## Appendix: The Born–Green equation and its fourth virial coefficient

### 1. Premises and conventions

A one-component classical fluid of $N$ particles fills a periodic volume $V$ at temperature $T$. The potential energy is a sum of central pair terms, $U=\sum_{i<j}u(r_{ij})$, and no external field acts. The thermodynamic limit is taken at fixed density $\rho=N/V$, and the fluid is homogeneous and isotropic. With $\beta=1/(k_BT)$,

$$e(r)=e^{-\beta u(r)},\qquad f(r)=e(r)-1,\qquad g(r)=e(r)\,y(r),\qquad h(r)=g(r)-1 .$$

Here $f$ is the Mayer function, $g$ the pair distribution function and $y$ the cavity function. The Mayer function is bounded, and it either vanishes beyond a finite distance or decays like a Gaussian. It is smooth, or it is the limit of smooth functions that steepen into a step. Near $\rho=0$ the functions have the expansion

$$y=1+\rho y_1+\rho^2y_2+\dots,$$

which may be integrated term by term, and each $y_n$ vanishes at infinity. The virial coefficients are defined by

$$\beta P=\rho+B_2\rho^2+B_3\rho^3+B_4\rho^4+\dots$$

A prime denotes $d/dr$. An integral without limits covers all space, and a star denotes the three-dimensional convolution

$$(A*B)(r)=\int A(|\mathbf r-\mathbf s|)\,B(s)\,d\mathbf s .$$

For radial functions, exchanging the order of integration gives $\int A\,(B*C)\,d\mathbf r=\int B\,(A*C)\,d\mathbf r$.

### 2. The second equation of the hierarchy

Let $Z=\int e^{-\beta U}d\mathbf r_1\cdots d\mathbf r_N$. The pair density is

$$\rho^{(2)}(\mathbf r_1,\mathbf r_2)=\frac{N(N-1)}{Z}\int e^{-\beta U}\,d\mathbf r_3\cdots d\mathbf r_N .$$

The gradient with respect to $\mathbf r_1$ acts on the terms of $U$ that contain particle 1. One of them is $u(r_{12})$. The other $N-2$ terms contribute equally, because the particles are identical. Their prefactor $N(N-1)(N-2)/Z$ is that of the triplet density $\rho^{(3)}$, so that

$$\nabla_1\rho^{(2)}=-\beta\,\nabla_1u(r_{12})\,\rho^{(2)}-\beta\int\nabla_1u(r_{13})\,\rho^{(3)}\,d\mathbf r_3 .$$

Insert $\rho^{(2)}=\rho^2g(r_{12})$ and $\rho^{(3)}=\rho^3g_3(1,2,3)$, then divide by $\rho^2g(r_{12})$:

$$\nabla_1\ln g(r_{12})=-\beta\nabla_1u(r_{12})-\rho\int\beta\nabla_1u(r_{13})\,\frac{g_3(1,2,3)}{g(r_{12})}\,d\mathbf r_3. \tag{1}$$

This is the second Yvon–Born–Green equation. It follows from the premises without a further approximation.

### 3. Superposition closure

The Kirkwood superposition closure sets

$$g_3(1,2,3)=g(r_{12})\,g(r_{13})\,g(r_{23}). \tag{2}$$

Since $\ln g=-\beta u+\ln y$, the direct force cancels in (1). Moreover $\nabla f=-\beta e\nabla u$, and therefore $-\beta g\nabla u=y\nabla f$. The result is

$$\nabla_1\ln y(r_{12})=\rho\int y(r_{13})\,\nabla_1f(r_{13})\,g(r_{23})\,d\mathbf r_3. \tag{3}$$

The integral of $y(r_{13})\nabla_1f(r_{13})$ alone over $\mathbf r_3$ is zero, because the integrand is odd in $\mathbf r_1-\mathbf r_3$. Hence $g(r_{23})$ may be replaced by $h(r_{23})$. Define

$$\Phi(r)=-\int_r^\infty f'(s)\,y(s)\,ds=\beta\int_r^\infty u'(s)\,g(s)\,ds .$$

Then $\Phi'=f'y$ and $\nabla_1\Phi(r_{13})=y(r_{13})\nabla_1f(r_{13})$. The right side of (3) is the gradient of $\rho\,\Phi*h$. Both $\ln y$ and $\Phi*h$ vanish at infinity, so the integration constant is zero:

$$\boxed{\;\ln g(r)=-\beta u(r)+\rho\int\Phi(|\mathbf r-\mathbf s|)\,[g(s)-1]\,d\mathbf s\;} \tag{4}$$

This is the Born–Green equation. It is nonlinear in $g$ through the logarithm and through the product of $\Phi$, which contains $g$, with $g-1$.

### 4. Density expansion

The factors in (4) expand as

$$\Phi=f+\rho F+\dots,\qquad F(r)=-\int_r^\infty f'(s)\,y_1(s)\,ds,\qquad h=f+\rho\,e\,y_1+\dots,$$

and the logarithm is

$$\ln y=\rho y_1+\rho^2\left(y_2-\tfrac12y_1^2\right)+\dots$$

The first order in $\rho$ gives

$$y_1=f*f. \tag{5}$$

The second order gives $y_2-\frac12y_1^2=F*f+f*(e\,y_1)$. With $e=1+f$ this becomes

$$y_2=\tfrac12y_1^2+C+D+S, \tag{6}$$

$$C=f*f*f,\qquad D=f*(f\,y_1),\qquad S=f*F .$$

Equation (5) is also the first-order result of the unclosed equation (1). As $\rho\to0$ the remaining particles drop out of the distribution functions, so $g_3\to e(r_{12})e(r_{13})e(r_{23})$ and $g\to e$. The closure (2) then holds identically. Since the integral in (1) carries a factor $\rho$, the first-order term of $\ln y$ is unaffected by the closure.

### 5. Cluster integrals and a scaling identity

Six integrals suffice for both routes to the pressure:

$$f_0=\int f\,d\mathbf r,\qquad J=\int f\,y_1\,d\mathbf r,\qquad Q=\int y_1^2\,d\mathbf r,$$

$$R=\int f\,y_1^2\,d\mathbf r,\qquad G=\int F\,y_1\,d\mathbf r,\qquad P_1=\int r f'\,y_1^2\,d\mathbf r .$$

In terms of bonds, $J$ is a triangle, $Q$ is a four-membered ring, and $R$ is that ring with one diagonal. $G$ is a triangle with one bond $F$ and two bonds $f$.

Consider a cluster integral over $m$ independent separation vectors, and multiply every distance in its bonds by $\lambda$. A change of variables shows that the integral is multiplied by $\lambda^{-3m}$. Differentiation at $\lambda=1$ yields

$$\sum_{\text{bonds}}\bigl[\text{integral with that bond } b \text{ replaced by } r\,b'\bigr]=-3m\times\text{integral}. \tag{7}$$

Apply this identity to each cluster in turn.

- The three bonds of $J$ are equivalent and $m=2$, so $3\int rf'y_1\,d\mathbf r=-6J$, or $\int rf'y_1\,d\mathbf r=-2J$.
- The four bonds of $Q$ are equivalent and $m=3$. Removing one leaves $C$, so $\int rf'C\,d\mathbf r=-\frac94Q$.
- In $R$, removing the diagonal leaves $y_1^2$, and removing any of the four sides leaves $D$. Hence $P_1+4\int rf'D\,d\mathbf r=-9R$.
- In $G$, removing the bond $F$ leaves $y_1$, and removing either bond $f$ leaves $S$. Since $F'=f'y_1$, the first term is $\int rF'y_1\,d\mathbf r=P_1$. Hence $P_1+2\int rf'S\,d\mathbf r=-6G$.

For a step in $f$ these identities are limits of those for smooth functions, because $y_1$, $C$, $D$ and $S$ are continuous.

### 6. Virial route

The virial equation for pairwise additive central forces is

$$\frac{\beta P}{\rho}=1-\frac{\rho\beta}{6}\int r\,u'g\,d\mathbf r=1+\frac{\rho}{6}\int r\,f'y\,d\mathbf r .$$

Integration by parts in the lowest order gives $B_2=\frac16\int rf'd\mathbf r=-\frac12f_0$. The next order gives

$$B_3=\tfrac16\int rf'y_1\,d\mathbf r=-\tfrac13J .$$

For the fourth coefficient, insert (6) and the identities of Section 5:

$$B_4^{\rm v}=\frac16\left[\frac{P_1}{2}-\frac{9Q}{4}-\frac{9R+P_1}{4}-3G-\frac{P_1}{2}\right].$$

Collecting terms,

$$\boxed{\;B_4^{\rm v}=-\tfrac38(Q+R)-\tfrac12G-\tfrac1{24}P_1\;} \tag{8}$$

### 7. Compressibility route

The compressibility equation is

$$\left(\beta\,\frac{\partial P}{\partial\rho}\right)^{-1}=1+\rho\int h\,d\mathbf r .$$

Write $\int h\,d\mathbf r=f_0+\rho h_1+\rho^2h_2+\dots$ with $h_n=\int e\,y_n\,d\mathbf r$. Inverting the series and comparing it with $1+2B_2\rho+3B_3\rho^2+4B_4\rho^3+\dots$ gives

$$2B_2=-f_0,\qquad 3B_3=f_0^2-h_1,\qquad 4B_4=-h_2+2f_0h_1-f_0^3. \tag{9}$$

The integral of a convolution is the product of the integrals. Thus $\int y_1d\mathbf r=f_0^2$ and $h_1=f_0^2+J$, which again gives $B_3=-\frac13J$.

The integral $h_2$ has two parts. For $\int y_2\,d\mathbf r$ the integral of $F$ is needed. Integration by parts gives

$$\int F\,d\mathbf r=-\tfrac13\int rF'd\mathbf r=-\tfrac13\int rf'y_1\,d\mathbf r=\tfrac23J .$$

The three convolutions in (6) then integrate to $f_0^3$, $f_0J$ and $\frac23f_0J$:

$$\int y_2\,d\mathbf r=\tfrac12Q+f_0^3+\tfrac53f_0J .$$

For the second part, the exchange rule of Section 1 gives $\int fC\,d\mathbf r=Q$, $\int fD\,d\mathbf r=R$ and $\int fS\,d\mathbf r=G$. Therefore

$$\int f\,y_2\,d\mathbf r=\tfrac12R+Q+R+G .$$

Adding the two parts,

$$h_2=\tfrac32(Q+R)+G+f_0^3+\tfrac53f_0J .$$

Insertion into (9) cancels the cubes of $f_0$ and leaves $(2-\frac53)f_0J=\frac13f_0J$:

$$\boxed{\;B_4^{\rm c}=-\tfrac38(Q+R)-\tfrac14G+\tfrac1{12}f_0J\;} \tag{10}$$

The difference between the routes is

$$B_4^{\rm c}-B_4^{\rm v}=\tfrac14G+\tfrac1{24}P_1+\tfrac1{12}f_0J .$$

### 8. Exact coefficients

Mayer's cluster theorem for pairwise additive potentials gives

$$B_3=-\tfrac13J,\qquad B_4=-\tfrac18(3Q+6R+X), \tag{11}$$

where $X$ is the integral over three separation vectors of the product of all six Mayer functions among four particles. Both routes of the Born–Green equation therefore reproduce $B_2$ and $B_3$ exactly. For $B_4$ they give (8) and (10) in place of (11).

### 9. Hard spheres

For diameter $\sigma$, $f=-1$ when $r<\sigma$ and $f=0$ when $r>\sigma$. Thus $f'(r)=\delta(r-\sigma)$ and $B_2=\frac{2\pi}{3}\sigma^3$. By (5), $y_1(r)$ is the volume common to two spheres of radius $\sigma$ whose centres are a distance $r$ apart. With $x=r/\sigma$,

$$y_1=2B_2\,p(x),\qquad p(x)=1-\tfrac34x+\tfrac1{16}x^3\quad(x<2),$$

and $y_1=0$ beyond. At contact $y_1(\sigma)=\frac58B_2$. The delta function gives $F(r)=y_1(\sigma)f(r)$. It also gives $B_3=B_2\,y_1(\sigma)=\frac58B_2^2$, so $J=-\frac{15}{8}B_2^2$. Consequently

$$G=y_1(\sigma)J=-\tfrac{75}{64}B_2^3,\qquad P_1=6B_2\,y_1(\sigma)^2=\tfrac{75}{32}B_2^3,\qquad f_0J=\tfrac{15}{4}B_2^3 .$$

The remaining integrals are polynomial:

$$\frac{Q}{B_2^3}=24\int_0^2x^2p^2\,dx,\qquad \frac{R}{B_2^3}=-24\int_0^1x^2p^2\,dx .$$

Their values are 2.5905 and −1.8890. Equations (8) and (10) then give

- virial route: $B_4^{\rm v}/B_2^3=$ 0.2252;
- compressibility route: $B_4^{\rm c}/B_2^3=$ 0.3424.

Boltzmann's closed form for the exact coefficient of hard spheres in three dimensions is

$$\frac{B_4}{B_2^3}=\frac{2707\,\pi+438\sqrt2-4131\arccos(1/3)}{4480\,\pi},$$

with the value 0.2869. The two Born–Green values enclose it, and the compressibility value is the nearer one.

### 10. Numerical illustration: the Gaussian Mayer-function model

The model is defined at one fixed temperature by

$$f(r)=-e^{-r^2/a^2},\qquad \beta u(r)=-\ln\!\left(1-e^{-r^2/a^2}\right).$$

The potential is positive at every finite nonzero distance. Let $v=\pi^{3/2}a^3$. Then $f_0=-v$ and $B_2=v/2$. Convolution of two Gaussians gives

$$y_1(r)=\frac{v}{2\sqrt2}\,e^{-r^2/(2a^2)} .$$

Since $f'=(2r/a^2)e^{-r^2/a^2}$, the integral that defines $F$ is elementary:

$$F(r)=-\frac23\,\frac{v}{2\sqrt2}\,e^{-3r^2/(2a^2)}=\tfrac23f(r)\,y_1(r).$$

It follows that $S=\frac23D$, and (6) becomes

$$y_2(r)=v^2\left[\frac{e^{-r^2/a^2}}{16}-\frac{e^{-r^2/(3a^2)}}{3\sqrt3}+\frac{e^{-3r^2/(5a^2)}}{3\sqrt5}\right].$$

With $\int e^{-\alpha r^2/a^2}d\mathbf r=v\,\alpha^{-3/2}$ and $\int (r^2/a^2)e^{-\alpha r^2/a^2}d\mathbf r=\frac{3}{2}v\,\alpha^{-5/2}$, the cluster integrals are

$$J=-\frac{v^2}{3\sqrt3},\quad Q=\frac{v^3}{8},\quad R=-\frac{v^3}{16\sqrt2},\quad G=-\frac{v^3}{24\sqrt2},\quad P_1=\frac{3v^3}{32\sqrt2}.$$

For $X$, place particle 1 at the origin. The sum of the six squared distances is a quadratic form in the other three positions, with the matrix

$$A=\begin{pmatrix}3&-1&-1\\-1&3&-1\\-1&-1&3\end{pmatrix},\qquad \det A=16 .$$

The Gaussian integral is $X=v^3(\det A)^{-3/2}=v^3/64$, and its sign is positive because six factors $-1$ are multiplied. Substitution into (8), (10) and (11), followed by division by $B_2^3=v^3/8$, gives

$$\frac{B_4^{\rm v}}{B_2^3}=-\frac38+\frac{31}{96\sqrt2},\qquad
\frac{B_4^{\rm c}}{B_2^3}=-\frac38+\frac{13}{48\sqrt2}+\frac{2}{9\sqrt3},$$

$$\frac{B_4}{B_2^3}=-\frac38+\frac{3}{8\sqrt2}-\frac1{64}.$$

Take an assumed range $a=$ 0.4 nm, a temperature of 300 K and a density of 2 nm$^{-3}$. Then $B_2=$ 0.178 nm$^3$ and $\rho B_2=$ 0.356. The fourth virial term contributes $B_4\rho^3$ to $\beta P/\rho$ and $k_BT\,B_4\rho^4$ to the pressure.

| Evaluation | $B_4/B_2^3$ | $B_4\rho^3$ | $k_BT\,B_4\rho^4$ in Pa |
|---|---|---|---|
| Born–Green, virial | −0.1467 | −0.00664 | −5.50 × 10⁴ |
| Born–Green, compressibility | −0.05519 | −0.00250 | −2.07 × 10⁴ |
| Exact cluster sum | −0.1255 | −0.00568 | −4.70 × 10⁴ |

All three coefficients of the model are negative. The exact value lies between the two Born–Green values, and here the virial value is the nearer one.

At which distances does the superposition closure change the second-order cavity coefficient $y_2(r)$ of this model? The plot compares the Born–Green result with the exact coefficient, in which $S$ is replaced by $D+\frac12\int\!\int f(r_{13})f(r_{14})f(r_{23})f(r_{24})f(r_{34})\,d\mathbf r_3d\mathbf r_4$; with $r$ in units of $a$ and $y_2$ in units of $v^2$, the curves do not depend on the choice of $a$. Both change from positive to negative as $r$ grows, but the Born–Green curve lies below the exact one, most visibly at short and intermediate distances, and the two merge in the tail.

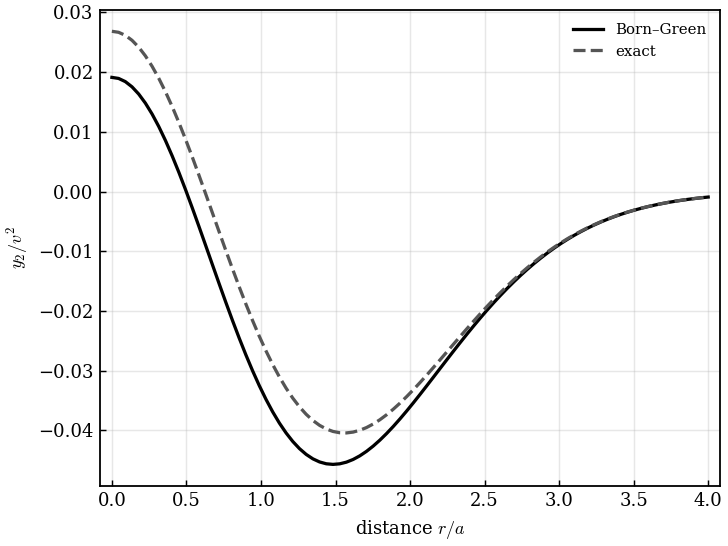

